# How do I weight alignment colours so that a known type of mark asymmetry cancels with the least noise?

## Question

My alignment sensor reads the position of one mark in several colours, through a stack with a carbon hard mask. The mark is asymmetric. I know how strongly the asymmetry shifts each colour relative to the others, but I don't know how large the asymmetry is on a given wafer.

The noise is very uneven: the standard deviation at 532 nm is 10 times that at 850 nm. Which weighted sum of the readings removes the asymmetry and has the least noise? When is there no such sum? And should I simply throw the 532 nm reading away?

## Answer

**Short version.** Let colour $i$ have asymmetry coefficient $c_i$ and noise standard deviation $s_i$, and define

$$S_k=\sum_i \frac{c_i^k}{s_i^2},\qquad k=0,1,2,$$

with $c_i^0=1$ for every $c_i$, zero included. If the $c_i$ are not all equal, the best weights and the resulting variance are

$$w_i=\frac{S_2-S_1c_i}{s_i^2\,(S_0S_2-S_1^2)},\qquad \operatorname{Var}(\hat x)=\frac{1}{S_0-S_1^2/S_2}.$$

If all $c_i$ equal the same nonzero number, no weighting cancels the asymmetry. A noisy colour can still be worth keeping, as the example at the end shows.

### Premises

1. Colour $i$ reads $y_i=x+c_ia+n_i$. The mark position $x$ and the asymmetry amplitude $a$ are unknown constants, both lengths, and are the same for all colours. The coefficients $c_i$ are known, real and dimensionless. A positive $c_ia$ shifts the reading towards $+x$.
2. The noises $n_i$ have zero mean, are mutually independent and have known standard deviations $s_i>0$.
3. The estimate is linear, $\hat x=\sum_i w_iy_i$, with weights fixed before the readings are taken. It must be unbiased for every $x$ and every $a$.

"Best" means least variance among all estimates that satisfy premise 3.

### Step 1: turn unbiasedness into two constraints

Since the noises have zero mean,

$$E[\hat x]=x\sum_i w_i+a\sum_i w_ic_i .$$

This must equal $x$ for every pair $(x,a)$. The pair $x=1,\ a=0$ gives the first condition below, and $x=0,\ a=1$ gives the second:

$$\sum_i w_i=1,\qquad \sum_i w_ic_i=0. \tag{1}$$

Conversely, these two conditions make $E[\hat x]=x$ for every pair. They are therefore necessary and sufficient.

### Step 2: see when the constraints can be met

Suppose that all $c_i$ equal one number $c$. Then $\sum_i w_ic_i=c\sum_i w_i=c$, so (1) requires $c=0$. For a common nonzero $c$, cancellation is impossible: the readings contain $x$ and $a$ in the single combination $x+ca$. For a common $c=0$ there is nothing to cancel.

Now let at least two $c_i$ differ, and define $D=S_0S_2-S_1^2$. Expanding the square in the following double sum gives

$$\frac12\sum_{i,j}\frac{(c_i-c_j)^2}{s_i^2s_j^2}
=\frac12\left(S_2S_0-2S_1^2+S_0S_2\right)=D. \tag{2}$$

No term on the left is negative and at least one is positive, so $D>0$. Also $S_2>0$, because the $c_i$ cannot all be zero.

### Step 3: find the candidate weights

By independence, the variance to be minimised is

$$\operatorname{Var}(\hat x)=\sum_i w_i^2s_i^2 .$$

Attach multipliers $2\lambda$ and $2\mu$ to the two constraints. Setting the derivative with respect to $w_i$ to zero gives $2w_is_i^2=2\lambda+2\mu c_i$, hence

$$w_i=\frac{\lambda+\mu c_i}{s_i^2}. \tag{3}$$

Inserting (3) into (1) produces two linear equations:

$$\lambda S_0+\mu S_1=1,\qquad \lambda S_1+\mu S_2=0 .$$

Their determinant is $D>0$, so the solution is unique:

$$\lambda=\frac{S_2}{D},\qquad \mu=-\frac{S_1}{D}.$$

Substituting these into (3) gives the weights stated at the top.

### Step 4: prove that the candidate is the minimum

Let $v_i=w_i+d_i$ be any other weights that satisfy (1). Subtracting the constraints for $w_i$ from those for $v_i$ leaves $\sum_i d_i=0$ and $\sum_i d_ic_i=0$. Then

$$\sum_i v_i^2s_i^2=\sum_i w_i^2s_i^2+2\sum_i d_iw_is_i^2+\sum_i d_i^2s_i^2 .$$

By (3), the middle sum is $\sum_i d_i(\lambda+\mu c_i)=0$. The last sum is positive unless every $d_i$ vanishes. The candidate is therefore the unique minimum.

### Step 5: evaluate the variance

Use (3) for one factor $w_is_i^2$, and then (1):

$$\operatorname{Var}(\hat x)=\sum_i w_i(\lambda+\mu c_i)=\lambda=\frac{S_2}{S_0S_2-S_1^2}=\frac{1}{S_0-S_1^2/S_2}. \tag{4}$$

### What cancellation costs

Suppose you ignore the asymmetry and keep the constraint $\sum_i w_i=1$ alone. The Cauchy–Schwarz inequality gives

$$1=\left(\sum_i w_is_i\cdot\frac1{s_i}\right)^2\le S_0\sum_i w_i^2s_i^2 ,$$

with equality for $w_i=1/(s_i^2S_0)$. This noise-only weighting has variance $1/S_0$ and bias $\bar c\,a$, where $\bar c=S_1/S_0$.

Define $Q=S_2-S_1^2/S_0=D/S_0$. Then $S_2=Q+S_0\bar c^2$, and (4) becomes

$$\operatorname{Var}(\hat x)=\frac{Q+S_0\bar c^2}{S_0Q}=\frac1{S_0}+\frac{\bar c^2}{Q}. \tag{5}$$

The noise-only estimate has mean-square error $1/S_0+\bar c^2a^2$. Comparing this with (5) shows that, for $\bar c\ne0$, cancellation has the smaller mean-square error when

$$|a|>\frac1{\sqrt Q}. \tag{6}$$

### Should a noisy colour be dropped?

Take a set of colours that permits cancellation, and add one more. The old weights, with zero weight for the new colour, still satisfy (1). The minimum variance therefore cannot rise. By the uniqueness in step 4, it falls unless the best weight of the new colour is zero.

For two colours, the constraints (1) alone fix the weights:

$$w_1=\frac{-c_2}{c_1-c_2},\qquad w_2=\frac{c_1}{c_1-c_2},\qquad
\operatorname{Var}(\hat x)=\frac{c_2^2s_1^2+c_1^2s_2^2}{(c_1-c_2)^2}. \tag{7}$$

A large difference between the coefficients can thus outweigh a large noise.

### Numerical illustration

Take a model mark under a carbon hard mask stack, read at 532 nm, 850 nm and an assumed third wavelength of 633 nm. The noise ratio of 10 between the outer two colours is the one in the question. The noise at 850 nm is assumed to be 0.1 nm, and that at 633 nm is assumed to be 0.3 nm. All three coefficients $c_i$ in the table are assumed too. The last column follows from the weight formula.

| Colour (nm) | $c_i$ | $s_i$ (nm) | Best weight $w_i$ |
|---|---|---|---|
| 532 | −0.8 | 1.0 | 0.303 |
| 633 | 0.3 | 0.3 | 0.533 |
| 850 | 0.5 | 0.1 | 0.165 |

The sums are $S_0=$ 112.1 nm⁻², $S_1=$ 52.53 nm⁻² and $S_2=$ 26.64 nm⁻². Equation (4) then gives a standard deviation of **0.343 nm** for the asymmetry-free position.

In this model the quietest colour gets the smallest weight, and the noisy 532 nm colour earns its place. Equation (7) shows what happens when one colour is left out:

- Without 532 nm, the standard deviation is 0.765 nm.
- Without 633 nm, it is 0.390 nm.

Going from the first pair to the second multiplies the numerator of the variance in (7) by 11.0, but the denominator by 42.2.

The curve for all three colours rises with the noise ratio but stays below the level without 532 nm over the whole range shown. Only the noise at 532 nm is varied here, while the other two noises and all three coefficients keep their values from the table. Keeping the 532 nm reading with its best weight therefore lowers the noise of the asymmetry-free position even far above the ratio of 10 in the question, though the gain becomes small at the right edge.

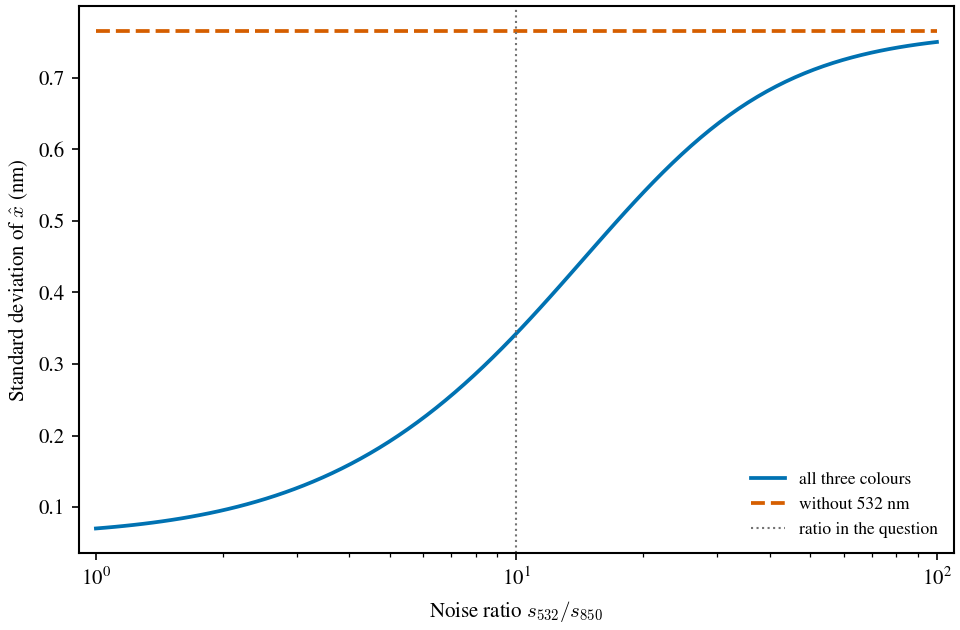

Noise-only weighting has a standard deviation of 0.0944 nm. For an assumed asymmetry amplitude of 2 nm, however, it also has a bias of 0.937 nm, which makes its root-mean-square error 0.942 nm. By (6), cancellation wins in this model once $|a|$ exceeds 0.703 nm. At the assumed amplitude, the answer for this model is to keep all three colours and use the weights in the table.